Problem 1. The form factor as a double sum over orbits

A bound system has the level density d(E) = Σ_n δ(E − E_n) = D + d_osc(E), with mean D. Define the Heisenberg time T_H = 2πħD, the scaled time τ = T/T_H and the form factor

K(τ) = D⁻² ∫ ds exp(−2πiτs) ⟨d_osc(E + s/(2D)) d_osc(E − s/(2D))⟩,   (1)

where s runs over the real axis. The brackets average over an energy window that is wide compared with ħ/T_min, T_min being the shortest classical period, yet so narrow that D and the periods and amplitudes of the orbits count as constants. Functions of T are smoothed over an interval containing many periods.

For isolated unstable periodic orbits j with actions S_j ≫ ħ, the Gutzwiller formula reads

d_osc = (1/(πħ)) Σ_j A_j cos φ_j,   A_j = t_j/√|det(M_j − 1)|.   (2)

Here φ_j = S_j/ħ − πμ_j/2, μ_j is the Maslov index, M_j the transverse stability matrix, T_j = dS_j/dE the period and t_j the primitive period. The two senses of traversal count separately. Express K through the orbits.

Solution. Equation (2) gives d_osc/D = (1/T_H) Σ_j A_j [exp(iφ_j) + exp(−iφ_j)]. An energy shift ±s/(2D) changes φ_j by ±πsT_j/T_H. Products containing φ_j + φ_k oscillate across the window and average out. For τ > 0 the integral over s selects the products with the factor exp[iπs(T_j + T_k)/T_H] and yields δ(τ − (T_j + T_k)/(2T_H)). Writing this delta function in terms of T supplies a factor T_H:

K = (1/T_H) Σ_jk ⟨A_j A_k exp[i(φ_j − φ_k)]⟩ δ(T − (T_j + T_k)/2).   (3)

Problem 2. The Hannay–Ozorio de Almeida sum rule

Let the flow carry the point X of the energy shell to X_T. Assume chaotic motion that mixes in this sense: for T ≫ T_min the smoothed return density δ(X − X_T) may be replaced by the uniform density 1/Ω, with Ω the volume of the shell. Assume also that primitive orbits dominate the sums at these times. Find Σ_j A_j² δ(T − T_j).

Solution. Evaluate P(T) = ∫ dX δ(X − X_T) in two ways. The integrand is concentrated on periodic orbits. Near orbit j a transverse displacement ξ returns as M_j ξ, so the transverse integral gives 1/|det(M_j − 1)|. The integral along the orbit covers one primitive period and gives t_j δ(T − T_j). Hence

P(T) = Σ_j t_j δ(T − T_j)/|det(M_j − 1)|.

Mixing, on the other hand, gives P = Ω/Ω = 1. The weight A_j² contains one more factor t_j, which equals T for primitive orbits. Therefore

Σ_j A_j² δ(T − T_j) = T   for T ≫ T_min.   (4)

Problem 3. The diagonal approximation

Assume that for τ ≪ 1 the terms of (3) cancel on averaging unless k is j itself or its image under a symmetry. Take a spinless system without spatial symmetry, with β = 1 if it is invariant under time reversal and β = 2 if it is not. Orbits that are their own time reverse are left out of the count. Find K, and decide whether the result can extend to large τ.

Solution. An orbit and its time reverse share action, Maslov index and amplitude. Each j thus has g partners with φ_k = φ_j, itself included: g = 2 for β = 1 and g = 1 for β = 2, that is, g = 2/β. Equations (3) and (4) give

K = (g/T_H) Σ_j A_j² δ(T − T_j) = (2/β)τ   for T_min/T_H ≪ τ ≪ 1.   (5)

In a nondegenerate spectrum the correlation of each level with itself puts a term δ(s) into (1), which contributes 1 to K. If the remaining correlation is integrable, its transform vanishes as τ → ∞ by the Riemann–Lebesgue lemma. Then K → 1, so the linear ramp cannot continue to large τ.

Problem 4. Integrable motion

A system with ν ≥ 2 degrees of freedom has the levels H(I) at the actions I = ħ(n + α/4), with integer vectors n and a fixed Maslov vector α. The surface H(I) = E is convex, with area element dσ, Gaussian curvature κ > 0 and normal vector w = ∂H/∂I. Find the Berry–Tabor amplitudes and the diagonal form factor, assuming that no symmetry makes the actions of different periodic tori equal.

Solution. Poisson summation over n gives a sum over integer vectors m:

d(E) = ħ^(−ν) Σ_m exp(−iπm·α/2) ∫ (dσ/|w|) exp(2πi m·I/ħ).

The term m = 0 is D = ħ^(−ν) ∫ dσ/|w|. For m ≠ 0 the phase is stationary where w is parallel to m, on a torus of period T_m = 2π|m|/|w|; the antiparallel case supplies the complex conjugate terms. Each of the ν − 1 principal directions, with curvature κ_i, contributes a Fresnel integral of modulus √(ħ/(|m|κ_i)). In the cosine sum of (2) each exponential has the coefficient A/(2πħ), so

A_m² = 4π²ħ^(1−ν)/(|w|² |m|^(ν−1) κ).

For T ≫ T_min replace the sum over m by an integral. The solid angle swept by the normal is κ dσ, so the volume element is |m|^(ν−1) d|m| κ dσ. The curvature and the power of |m| cancel, and the radial integral of δ(T − T_m) gives |w|/(2π):

Σ_m A_m² δ(T − T_m) = 2πħ^(1−ν) ∫ dσ/|w| = 2πħD = T_H.

With g = 1 this yields K = 1. It is the Poisson value, since uncorrelated levels leave just the term δ(s) in (1).

Problem 5. Spectral rigidity from the form factor

Measure energy in mean spacings, x = DE. The rigidity Δ₃(L) is the mean square deviation of the level-counting staircase from its best straight line over an interval of length L, averaged over the position of the interval. Treating the fluctuations as stationary, express Δ₃ through K and evaluate it for K = 1.

Solution. By (1), d_osc/D has the spectral density K(τ), which is even in τ. Its integral, the fluctuating part of the staircase, has the spectral density K/(2πτ)².

Map the interval onto −1 ≤ z ≤ 1. Up to a phase, a Fourier component becomes exp(iyz) with y = πLτ. The fit removes its projections on 1 and √3 z, which are orthonormal under the mean over z. These projections have the moduli |j₀(y)| and √3|j₁(y)|, where j₀ = (sin y)/y and j₁ = (sin y)/y² − (cos y)/y. The remaining mean square is G(y) = 1 − j₀² − 3j₁². Adding positive and negative τ gives

Δ₃(L) = (1/(2π²)) ∫₀^∞ K(τ) G(πLτ) dτ/τ².   (6)

G behaves as y⁴/45 for small y and tends to 1 for large y. Next write j₀² + 3j₁² as the mean of (1 + 3zz′) cos[y(z − z′)] over z and z′. Integrating at fixed u = |z − z′|/2 leaves the weight 4(1 − 2u + u³), whose integral from 0 to 1 is 1. Thus

G(y) = 8 ∫₀¹ (1 − 2u + u³) sin²(uy) du.   (7)

Since ∫₀^∞ sin²(uy) dy/y² = πu/2, it follows that ∫₀^∞ G dy/y² = 2π/15. For K = 1, equation (6) then gives

Δ₃ = (L/(2π))(2π/15) = L/15.

Problem 6. Logarithmic growth and saturation

Model the onset of the ramp as sharp: K = 0 below τ₀ = T_min/T_H, and K = 2τ/β from τ₀ to some τ₁ with τ₀ ≪ τ₁ ≪ 1. Beyond τ₁ let K be bounded. Find Δ₃ for 1/τ₁ ≪ L ≪ 1/τ₀ and for L ≫ 1/τ₀.

Solution. In the first range G may be set to 1 for τ > τ₁. Because G vanishes as y⁴, the lower end of the ramp may be moved to zero. For large Y,

∫₀^Y sin²(uy) dy/y → [ln(2uY) + γ]/2,

where γ is Euler's constant. With (7) and 4∫₀¹ (1 − 2u + u³) ln u du = −9/4, this gives

∫₀^Y G dy/y → ln(2Y) + γ − 9/4.

Putting Y = πLτ₁ in (6), we obtain

Δ₃ = [ln(2πL) + γ − 9/4 + C]/(βπ²),   (8)

C = ln τ₁ + (β/2) ∫ K dτ/τ², integrated from τ₁ to ∞.

So Δ₃ = (ln L)/(βπ²) + constant. The ramp fixes the coefficient of the logarithm, and the later part of K enters the constant.

For L ≫ 1/τ₀, G may be set to 1 wherever K is nonzero, and Δ₃ saturates at

Δ_∞ = [ln(T_H/T_min) + C]/(βπ²).   (9)

The extrapolated line (8) meets this plateau at a length from which C and β cancel:

L_max = exp(9/4 − γ) T_H/(2πT_min) = 0.848 T_H/T_min.   (10)

Problem 7. Acoustic resonances of an aluminium block

Model a block of volume V = 100 cm³ as a lossless isotropic solid with an assumed density ρ = 2700 kg/m³. Take its moduli as the Voigt averages of the compiled room-temperature values for Al (Blaschke): C₁₁ = 106.75 GPa, C₁₂ = 60.41 GPa and C₄₄ = 28.34 GPa.

Assume that the shape has no symmetry and that the rays, including their conversion between polarisations at the surface, obey the sum rule (4). Let the shortest orbit be a longitudinal ray bouncing across an assumed distance a = 40 mm. Assume the sharp onset of Problem 6 and the continuation K = min(2τ/β, 1) above τ₀.

Near the frequency f = 2 MHz find T_H, the form factor at T = 10 ms, the rigidity and its saturation. Use the volume term of Weyl's law for the mean density.

Solution. The Voigt averages give the longitudinal and transverse speeds

v_L = √[(3C₁₁ + 2C₁₂ + 4C₄₄)/(5ρ)] = 6410 m/s,
v_T = √[(C₁₁ − C₁₂ + 3C₄₄)/(5ρ)] = 3120 m/s.

The longer wavelength, v_L/f = 3.20 mm, is less than a tenth of a. Each of the three polarisations fills a sphere of radius 2πf/v in wave-vector space, with V/(2π)³ modes per unit volume. The number of resonances below f is therefore

N(f) = (4π/3) V f³ (1/v_L³ + 2/v_T³).

With E = 2πħf, the constant ħ cancels from the Heisenberg time:

T_H = dN/df = 4πVf² (1/v_L³ + 2/v_T³) = 0.350 s.

The mean spacing is 1/T_H = 2.85 Hz. The shortest period is T_min = 2a/v_L = 1.25 × 10⁻⁵ s, so τ₀ = 3.56 × 10⁻⁵.

The lossless elastic wave equation is real and of second order in time. It is thus invariant under time reversal, and β = 1. The time T = 10 ms exceeds a hundred times T_min and is below a tenth of T_H. Equation (5) gives

τ = 0.0285,   K = 2τ = 0.0571,

against K = 1 for integrable motion.

The assumed continuation gives C = 1 + ln(β/2) = 0.307. Equation (8) and the Poisson law then yield:

L = 10:   Δ₃ = 0.281,   Poisson value 0.667
L = 100:   Δ₃ = 0.514,   Poisson value 6.67
L = 1000:   Δ₃ = 0.748,   Poisson value 66.7

Numerical integration of (6) with the model form factor gives 0.281 for the first entry. Each tenfold increase of L adds (ln 10)/π² = 0.233 to Δ₃, independently of C.

By (9) and (10), the rigidity of the model block levels off at Δ_∞ = 1.07, with the crossover at L_max = 2.38 × 10⁴ mean spacings. This corresponds to a frequency interval L_max/T_H = 67.9 kHz, or 3.4 % of f, which is set by the shortest orbit and is independent of the density of resonances.

The full integral (6) is compared in the figure with the logarithmic law (8) and the plateau (9), for the model form factor of the block with β = 1 and τ₀ = 3.56 × 10⁻⁵. It follows the logarithm from a few mean spacings up to several thousand, then bends over near L_max and approaches Δ_∞ = 1.07 from below.

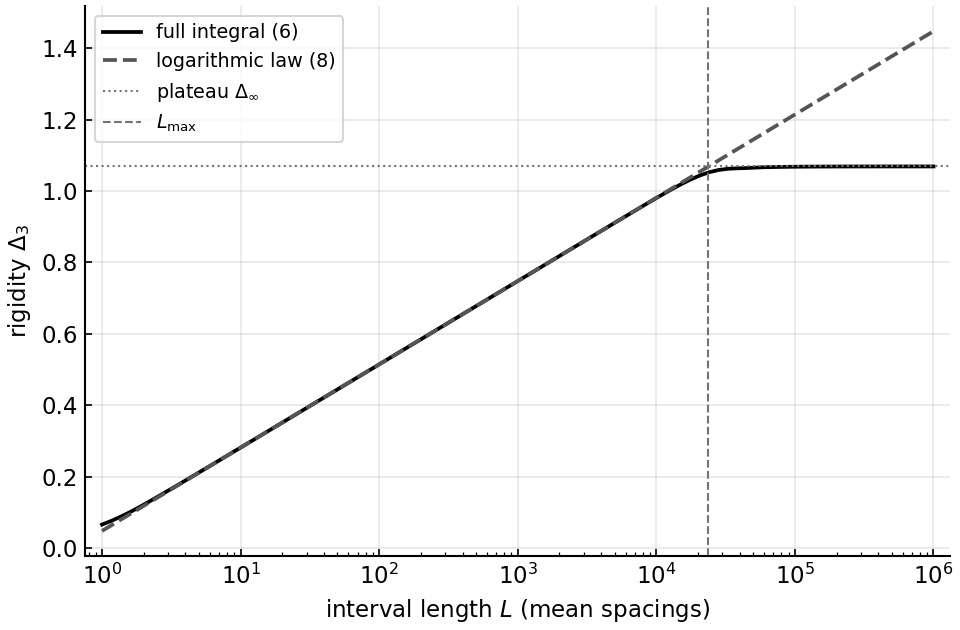

